Dear colleague,

An error $d$ in the computed energy of the O$_2$ molecule shifts the formation energy of an oxide MO$_x$ by $-xd/2$ per formula unit, a four-electron oxygen potential by $d/4e$, and a reduction temperature by $d/s$ to first order, where $s$ is the reduction entropy per O$_2$. I derive these statements twice, first by balancing reactions and then by counting the states of a solid in contact with a gas. Both routes show which part of $d$ your measurements can fix, and how a water reference removes the computed molecule from the calculation.

\section*{Conventions and premises}

A tilde marks a quantity computed with a given exchange-correlation functional. The same symbol without a tilde is the true value, which I identify with your measured one, and $\delta X=\tilde X-X$. Energies are per molecule or per formula unit, $e>0$ is the elementary charge, $k$ is Boltzmann's constant and $\beta=1/kT$. The electronic energy $E_i$ of each species is counted from its separated atoms, computed energies from computed atoms and true energies from true atoms. Then $E_{\mathrm{O_2}}=-D$, with $D$ the binding energy without zero-point motion, and
\begin{equation}
d=\delta E_{\mathrm{O_2}}=D-\tilde D .
\label{eq:d}
\end{equation}
A functional that overbinds the molecule therefore has $d<0$. For every other species I write $\epsilon_i=\delta E_i$. I use three premises.

(P1) Each error shifts all levels of its species rigidly. Zero-point and thermal contributions are thus the same in the computed and the true description, so that $\delta H_i=\delta G_i=\delta E_i$ and $\delta S_i=0$.

(P2) The gases are ideal, and the free energies of the condensed phases do not depend on pressure. The oxygen partial pressure is $p$ and the standard pressure is $p^\circ$.

(P3) All $\epsilon_i$ vanish. I use this premise to isolate the effect of $d$, and I drop it where I compare with measurements.

\section*{First derivation: balancing reactions}

Give a reaction the stoichiometric coefficients $\nu_i$, positive for products and negative for reactants. The reaction conserves atoms, so the atomic zeros of energy cancel, and Hess's law gives $\Delta G=\sum_i\nu_iG_i$. Subtracting the true sum from the computed one and using (P1) leaves
\begin{equation}
\delta\Delta G=\delta\Delta H=\delta\Delta E
=\nu_{\mathrm{O_2}}\,d+\sum_{i\neq\mathrm{O_2}}\nu_i\epsilon_i .
\label{eq:hess}
\end{equation}

\subsection*{Formation energy}

The formation reaction $\mathrm{M}+\tfrac{x}{2}\mathrm{O_2}\to\mathrm{MO}_x$ has $\nu_{\mathrm{O_2}}=-x/2$. Under (P3), Eq.~\eqref{eq:hess} becomes
\begin{equation}
\delta\Delta E_f=\delta\Delta H_f=-\frac{x}{2}\,d .
\label{eq:form}
\end{equation}
Overbinding of O$_2$ thus raises the formation energy and makes the oxide appear less stable. A sesquioxide has $x=3/2$, so its shift is $-3d/4$ per metal atom and $-3d/2$ per M$_2$O$_3$. Creating a neutral oxygen vacancy releases half a molecule, and its formation energy shifts by $+d/2$. A transfer of oxygen from one oxide to another has $\nu_{\mathrm{O_2}}=0$ and does not contain $d$.

\subsection*{Potential}

Normalise the reduction of the oxide to one molecule of oxygen,
\begin{equation}
\frac{2}{x}\,\mathrm{MO}_x\to\frac{2}{x}\,\mathrm{M}+\mathrm{O_2},
\label{eq:red}
\end{equation}
and call its enthalpy $h=-2\Delta H_f/x$ and its standard entropy $s^\circ$. By (P2) its free energy and entropy at pressure $p$ are
\begin{equation}
g=h-Ts,\qquad s=-\frac{\partial g}{\partial T}=s^\circ-k\ln\frac{p}{p^\circ}.
\label{eq:g}
\end{equation}
Here $\nu_{\mathrm{O_2}}=1$, so that $\delta g=d$. Let a reversible cell run reaction~\eqref{eq:red} backwards, with $\mathrm{O_2}+4e^-\to2\,\mathrm{O^{2-}}$ at the oxygen electrode, and let $U$ be the potential of that electrode against the metal/oxide electrode. The electrical work per molecule equals the free energy released, $4eU=g$, and hence
\begin{equation}
\delta U=\frac{d}{4e}.
\label{eq:U}
\end{equation}
The reaction $2\,\mathrm{H_2}+\mathrm{O_2}\to2\,\mathrm{H_2O}$ also passes four electrons per O$_2$, so the same shift applies to the oxygen electrode against a hydrogen electrode. In both cells overbinding lowers the computed voltage.

\subsection*{Reduction temperature}

Define $T_r$ by $g(T_r,p)=0$ at fixed $p$. The computed temperature obeys $g(\tilde T_r,p)+d=0$. I take both roots to exist in an interval in which $s>0$, so that $g$ falls monotonically and each root is unique there. Integrating $\partial g/\partial T=-s$ from one root to the other gives
\begin{equation}
d=\int_{T_r}^{\tilde T_r}s(T,p)\,\mathrm{d}T,
\qquad\text{that is,}\qquad
\delta T_r=\frac{d}{\bar s},
\label{eq:Tint}
\end{equation}
where $\bar s$ is the mean of $s$ between the two temperatures. Let $s_r$ be the entropy and $C=T\,\partial s/\partial T$ the heat capacity of the reaction, both at $T_r$. Expanding the integrand yields $d=s_r\,\delta T_r+C\,(\delta T_r)^2/2T_r+\dots$, and inverting this series gives
\begin{equation}
\delta T_r=\frac{d}{s_r}-\frac{C\,d^2}{2T_rs_r^3}+O(d^3).
\label{eq:T}
\end{equation}
Overbinding lowers the computed reduction temperature. If $s$ does not depend on temperature, Eq.~\eqref{eq:Tint} shows that $d/s$ is the whole shift.

\subsection*{Obtaining $d$ from enthalpies}

Now drop (P3). For each oxide $j$ of a set, form the offset between computed and measured formation enthalpy per O$_2$. Equation~\eqref{eq:hess} gives
\begin{equation}
y_j=\frac{2}{x_j}\,\delta\Delta H_{f,j}=r_j-d,
\qquad
r_j=\frac{2}{x_j}\left(\epsilon_{\mathrm{oxide},j}-\epsilon_{\mathrm{metal},j}\right).
\label{eq:y}
\end{equation}
The quantity $r_j$ is the error of the two solids per O$_2$, and Eqs.~\eqref{eq:form} and \eqref{eq:U}--\eqref{eq:T} hold for oxide $j$ with $d-r_j$ in place of $d$. Subtracting a constant $a$ from the computed energy of O$_2$ changes each $y_j$ into $y_j+a$. The sum $\sum_j(y_j+a)^2$ is least where its derivative $2\sum_j(y_j+a)$ vanishes, which is at $a=\hat d$ with
\begin{equation}
\hat d=-\bar y=d-\bar r .
\label{eq:fit}
\end{equation}
The bars here denote means over the set. If you plot computed against measured enthalpies per O$_2$, the best line of unit slope has the intercept $-\hat d$.

The residuals of the fit are $y_j+\hat d=r_j-\bar r$. Adding the same constant to $d$ and to every $r_j$ leaves all the $y_j$ unchanged, so these data cannot separate the molecular error from an error common to the solids. The fit returns the binding error of Eq.~\eqref{eq:d} if $\bar r=0$, and small residuals do not test that condition.

\subsection*{Bypassing the molecule}

Let $W$ be the measured standard free energy of $2\,\mathrm{H_2O}\to2\,\mathrm{H_2}+\mathrm{O_2}$, so that $W=G^\circ_{\mathrm{O_2}}+2G^\circ_{\mathrm{H_2}}-2G^\circ_{\mathrm{H_2O}}$. Solving for the oxygen term and inserting computed values for the other two species defines the water reference
\begin{equation}
G^{\mathrm{ref}}_{\mathrm{O_2}}=W+2\tilde G^\circ_{\mathrm{H_2O}}-2\tilde G^\circ_{\mathrm{H_2}} .
\label{eq:water}
\end{equation}
The measured $W$ and the computed $\tilde G^\circ_{\mathrm{H_2O}}$ must refer to the same temperature and the same state of water, liquid or vapour. With $\epsilon_{\mathrm{H_2O}}$ the error for that state, the error of the new reference is
\begin{equation}
d_w=G^{\mathrm{ref}}_{\mathrm{O_2}}-G^\circ_{\mathrm{O_2}}
=2\epsilon_{\mathrm{H_2O}}-2\epsilon_{\mathrm{H_2}},
\label{eq:dw}
\end{equation}
which does not contain $d$. The hydrogen--oxygen cell now has its measured voltage $W/4e$ by construction, while oxide $j$ keeps the offset $r_j-d_w$ per O$_2$.

\section*{Second derivation: counting states}

I start again from (P1)--(P3) and use none of the shifts found above. Put a sample with $N$ metal atoms into a vessel of volume $V$ at temperature $T$. The vessel contains $n_0$ pairs of oxygen atoms, of which $m$ are in the solid and $n_0-m$ are gas molecules. Let $Q_m(T)$ be the partition sum of the solid over all its arrangements and vibrations at that oxygen content. One gas molecule has the partition sum
\begin{equation}
q=\frac{V}{v(T)}\exp(-\beta E_{\mathrm{O_2}}),
\label{eq:q}
\end{equation}
where the volume $v(T)$ collects the translational, rotational, vibrational and spin factors. By (P1), $v$ is unaffected by $d$. The partition sum of the whole vessel is
\begin{equation}
Z=\sum_m Q_m\,\frac{q^{\,n_0-m}}{(n_0-m)!}.
\label{eq:Z}
\end{equation}
Divide each term by the common factor $q^{n_0}/n_0!$. Term $m$ then carries the gas factor $n_0(n_0-1)\cdots(n_0-m+1)/q^m$. Let $n_0$ and $V$ grow at fixed $p=n_0kT/V$, with $m$ bounded by the capacity of the sample. The gas factor tends to $z^m$, where
\begin{equation}
z=\frac{n_0}{q}=\beta p\,v(T)\exp(\beta E_{\mathrm{O_2}}).
\label{eq:z}
\end{equation}

To include the cell, let each pair that enters the solid drive four electrons through an external source of voltage $U$. The source gains the energy $4eU$ per pair, which adds a Boltzmann factor. The probability of the content $m$ is therefore proportional to the weight
\begin{equation}
w_m(T,p,U)=Q_m\,z^m\exp(-4\beta eUm),
\label{eq:w}
\end{equation}
and direct contact between solid and gas is the case $U=0$. The energy of the molecule enters this weight through $z$, and the error multiplies $z$ by $\exp(\beta d)$. That factor can be absorbed into either the pressure or the voltage:
\begin{equation}
\begin{aligned}
\tilde w_m(T,p,U)&=w_m(T,p,U)\exp(\beta md)\\
&=w_m\bigl(T,\,p\exp(\beta d),\,U\bigr)\\
&=w_m\bigl(T,\,p,\,U-d/4e\bigr).
\end{aligned}
\label{eq:sym}
\end{equation}
The computed solid thus behaves as the true solid does at another oxygen pressure, or at another voltage.

\subsection*{Formation energy}

Set $U=0$ and compare the metal, $m=0$, with the oxide, $m=xN/2$, choosing $N$ so that this is an integer. The ratio of their probabilities is $\rho=w_{xN/2}/w_0$. The derivative $-\partial\ln Q_m/\partial\beta$ is the mean energy of the solid. At fixed pressure, Eq.~\eqref{eq:z} gives $\partial\ln z/\partial\beta=E_{\mathrm{O_2}}+\partial\ln v/\partial\beta+kT$, which is the enthalpy of one gas molecule. The formation enthalpy per metal atom is consequently
\begin{equation}
\Delta H_f=-\frac{1}{N}\left(\frac{\partial\ln\rho}{\partial\beta}\right)_p .
\label{eq:Hrho}
\end{equation}
The first line of Eq.~\eqref{eq:sym} gives $\ln\tilde\rho=\ln\rho+\beta xNd/2$. Differentiating the added term yields $\delta\Delta H_f=-xd/2$, in agreement with Eq.~\eqref{eq:form}.

\subsection*{Potential}

Your coulometric titration records the voltage against the mean content $\langle m\rangle=\sum_m mw_m/\sum_m w_m$. Differentiating Eq.~\eqref{eq:w} gives
\begin{equation}
\frac{\partial\langle m\rangle}{\partial U}
=-4\beta e\left(\langle m^2\rangle-\langle m\rangle^2\right),
\label{eq:var}
\end{equation}
which is negative when more than one content has weight. Each attainable mean content therefore belongs to a single voltage. By the last line of Eq.~\eqref{eq:sym}, the computed solid reaches at $U+d/4e$ the content that the true solid reaches at $U$. The whole titration curve is translated by $d/4e$ without change of shape, which contains Eq.~\eqref{eq:U} and extends it to variable composition.

\subsection*{Reduction temperature}

Return to $U=0$. Since $\rho$ is proportional to $p^{xN/2}$, there is one pressure $p_*(T)$ at which metal and oxide are equally probable, $\rho=1$. The second line of Eq.~\eqref{eq:sym} gives its computed value,
\begin{equation}
\tilde p_*(T)=p_*(T)\exp(-\beta d).
\label{eq:pstar}
\end{equation}
Differentiating $\ln\rho=0$ along the coexistence line and using Eq.~\eqref{eq:Hrho} gives the slope of the true line,
\begin{equation}
\frac{\mathrm{d}\ln p_*}{\mathrm{d}\beta}=\frac{2\Delta H_f}{x}=-h .
\label{eq:slope}
\end{equation}
At your working pressure the true and computed reduction temperatures satisfy $p_*(\beta_r)=p$ and $\tilde p_*(\tilde\beta_r)=p$. Equating the logarithms and integrating Eq.~\eqref{eq:slope} gives
\begin{equation}
\int_{\beta_r}^{\tilde\beta_r}h\,\mathrm{d}\beta=-\tilde\beta_r\,d .
\label{eq:betaint}
\end{equation}
To first order this reads $h_r\,\delta\beta_r=-\beta_rd$, with $h_r$ the enthalpy at $T_r$, so that
\begin{equation}
\frac{\delta T_r}{T_r}=\frac{d}{h_r}+O(d^2).
\label{eq:Trel}
\end{equation}
At coexistence the free-energy difference $-kT\ln\rho$ vanishes, which means $h_r=T_rs_r$. Equation~\eqref{eq:Trel} is therefore the leading term $d/s_r$ of Eq.~\eqref{eq:T}. For constant $h$, Eq.~\eqref{eq:betaint} gives $\tilde T_r=T_r(1+d/h)$ with no remainder, provided $h$ and $h+d$ are positive.

\subsection*{Obtaining $d$ from pressures}

Drop (P3) again. The errors of the solids multiply $Q_{xN/2}/Q_0$ by $\exp[-\beta N(\epsilon_{\mathrm{oxide}}-\epsilon_{\mathrm{metal}})]$, which equals $\exp(-\beta mr)$ with $m=xN/2$ and $r$ the error of the solids per O$_2$. The ratio $\rho$ then acquires the factor $\exp[\beta m(d-r)]$, and
\begin{equation}
\ln\frac{\tilde p_*}{p_*}=\beta\,(r-d).
\label{eq:pfit}
\end{equation}
Plotted against $\beta$, this logarithm is a straight line through the origin. By Eq.~\eqref{eq:slope} its slope is the offset of the formation enthalpy per O$_2$, so averaging the slopes over several oxides reproduces Eq.~\eqref{eq:fit}. The weights contain $d$ and $r$ as a difference, so pressure data cannot separate them either.

\subsection*{Changing the reservoir}

Replace the oxygen gas by a mixture of steam and hydrogen with partial pressures $p_{\mathrm{H_2O}}$ and $p_{\mathrm{H_2}}$, and let the solid take up no hydrogen. Each oxygen pair that enters the solid now removes two water molecules from the gas and adds two hydrogen molecules. The limit that led to Eq.~\eqref{eq:z} gives a factor $n_i/q_i$ for each molecule removed and $q_i/n_i$ for each one added, where $n_i$ is the number of molecules of gas $i$. With $G_i^\circ=E_i+kT\ln(\beta p^\circ v_i)$ we have $n_i/q_i=(p_i/p^\circ)\exp(\beta G_i^\circ)$, and so
\begin{equation}
\tilde z=\left(\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}\right)^2
\exp\left[2\beta\left(\tilde G^\circ_{\mathrm{H_2O}}-\tilde G^\circ_{\mathrm{H_2}}\right)\right].
\label{eq:zmix}
\end{equation}
The energy of O$_2$ does not appear in this expression. Label the mixture by its true oxygen pressure, using the measured law of mass action $(p/p^\circ)(p_{\mathrm{H_2}}/p_{\mathrm{H_2O}})^2=\exp(-\beta W)$, with $W$ taken for water vapour. Then
\begin{equation}
\tilde z=\frac{p}{p^\circ}
\exp\left[\beta\left(W+2\tilde G^\circ_{\mathrm{H_2O}}-2\tilde G^\circ_{\mathrm{H_2}}\right)\right].
\label{eq:zref}
\end{equation}
This is the $z$ of an oxygen gas whose standard free energy is the water reference of Eq.~\eqref{eq:water}.

\section*{A model in numbers}

Take three model insulating oxides with the stoichiometries of MgO, CaO and Al$_2$O$_3$. Their true and computed formation enthalpies in the table are assumed values, so every result in this section belongs to the model. The enthalpies are in eV per metal atom, and the last two columns are in eV per O$_2$.

\begin{center}
\begin{tabular}{cccccc}
Oxide & $x$ & $\Delta H_f$ & $\Delta\tilde H_f$ & $y$ & $y+\hat d$\\
\hline
1 & 1 & $-6.00$ & $-5.31$ & $1.38$ & $0.02$\\
2 & 1 & $-6.50$ & $-5.85$ & $1.30$ & $-0.06$\\
3 & 3/2 & $-9.00$ & $-7.95$ & $1.40$ & $0.04$\\
\end{tabular}
\end{center}

Equation~\eqref{eq:fit} gives $\hat d=-1.36$~eV, so the correction raises the computed energy of O$_2$ by $1.36$~eV. For an oxide with $r=\bar r$, the uncorrected formation energy is too high by $0.680$~eV per MO or $2.04$~eV per M$_2$O$_3$, and the cell voltage is shifted by $-0.340$~V. At $1000$~K, Eq.~\eqref{eq:pfit} puts its computed coexistence pressure $6.85$ decades too high.

Let a fourth model oxide, on a contact metal, also have $r=\bar r$. Assume $h_r=3.0$~eV and $s_r=2.0$~meV/K at $p^\circ$, so that $T_r=1500$~K, and assume a constant $C=-0.1$~meV/K. The first term of Eq.~\eqref{eq:T} gives $\delta T_r=-680$~K, and the two terms together give $-672$~K. Solving Eq.~\eqref{eq:Tint} with $s=s_r+C\ln(T/T_r)$ gives $-671$~K.

For water splitting in the model, assume a true value $W=4.9$~eV and a computed value $\tilde W=4.3$~eV. The water reference raises the free energy of O$_2$ by $W-\tilde W=d_w-d=0.60$~eV and leaves the oxides with a mean offset $\bar r-d_w=0.76$~eV per O$_2$. Conversely, the oxide correction makes the hydrogen--oxygen voltage too high by $(\bar r-d_w)/4e=0.19$~V.

The plot below shows the reduction free energy $g$ of the fourth oxide against temperature at $p^\circ$, with $s=s_r+C\ln(T/T_r)$. The uncorrected calculation lowers the true curve rigidly by $1.36$~eV, which moves its zero from $T_r=1500$~K to $\tilde T_r=829$~K. The water reference leaves the curve too low by $0.76$~eV and removes only part of the temperature shift, whereas the oxide correction restores the true curve because this oxide has $r=\bar r$.

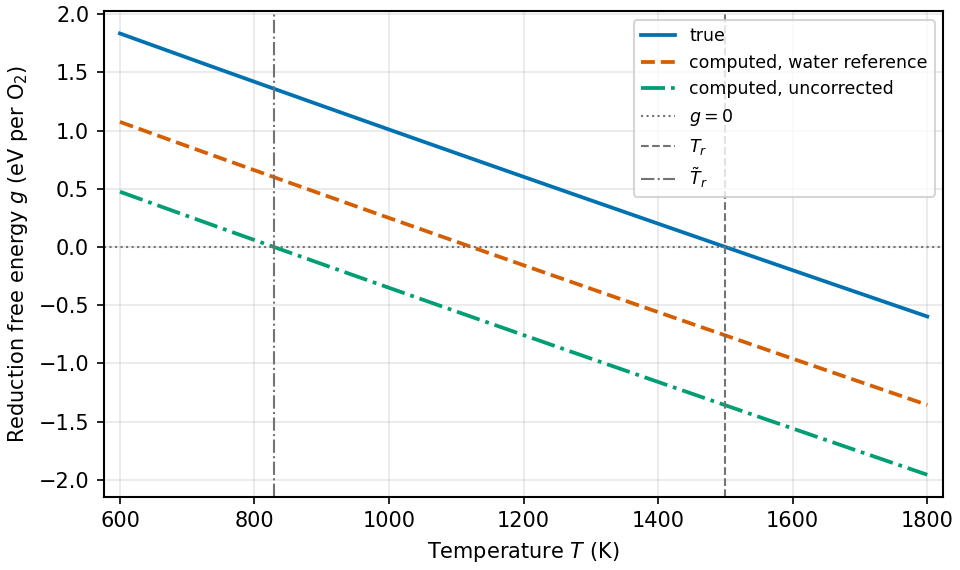

\section*{What each route assumes}

Both routes rest on (P1), which makes $d$ a single number independent of temperature and pressure. Both need (P3) to attribute a shift to the molecule, and without it both replace $d$ by $d-r$ for the oxide concerned. Both take the cell to be in equilibrium and to pass four electrons per O$_2$, with no side reaction.

The first route assumes phases of fixed composition, each with a free energy per formula unit, and a balanced reaction between them. It needs no description of their microscopic states. The ideal-gas law enters through the pressure dependence of $s$ in Eq.~\eqref{eq:g} and is not used in Eq.~\eqref{eq:hess}. The temperature shift requires the same two solid phases and $s>0$ throughout the interval between $T_r$ and $\tilde T_r$, and its series form requires a smooth $s(T)$.

The second route assumes Boltzmann statistics for the solid and an ideal gas reservoir that is large compared with the oxygen capacity of the sample. It needs no fixed composition, because Eq.~\eqref{eq:sym} holds for each $m$ and for any $Q_m$. Its voltage shift and pressure rescaling therefore cover vacancies and intermediate oxides as well. Two definite compositions enter when a formation enthalpy or a coexistence line is defined, and Eq.~\eqref{eq:Trel} requires $h_r\neq0$.

The two calibrations add different premises to either route. The oxide fit removes the error of a further oxide if that oxide has $r=\bar r$, and the water reference removes it if $r=d_w$. The two corrections to O$_2$ differ by $\bar r-d_w=\bar y-(W-\tilde W)$, so you can test their agreement from your oxide enthalpies and your value of $W$ without knowing $d$.

Yours sincerely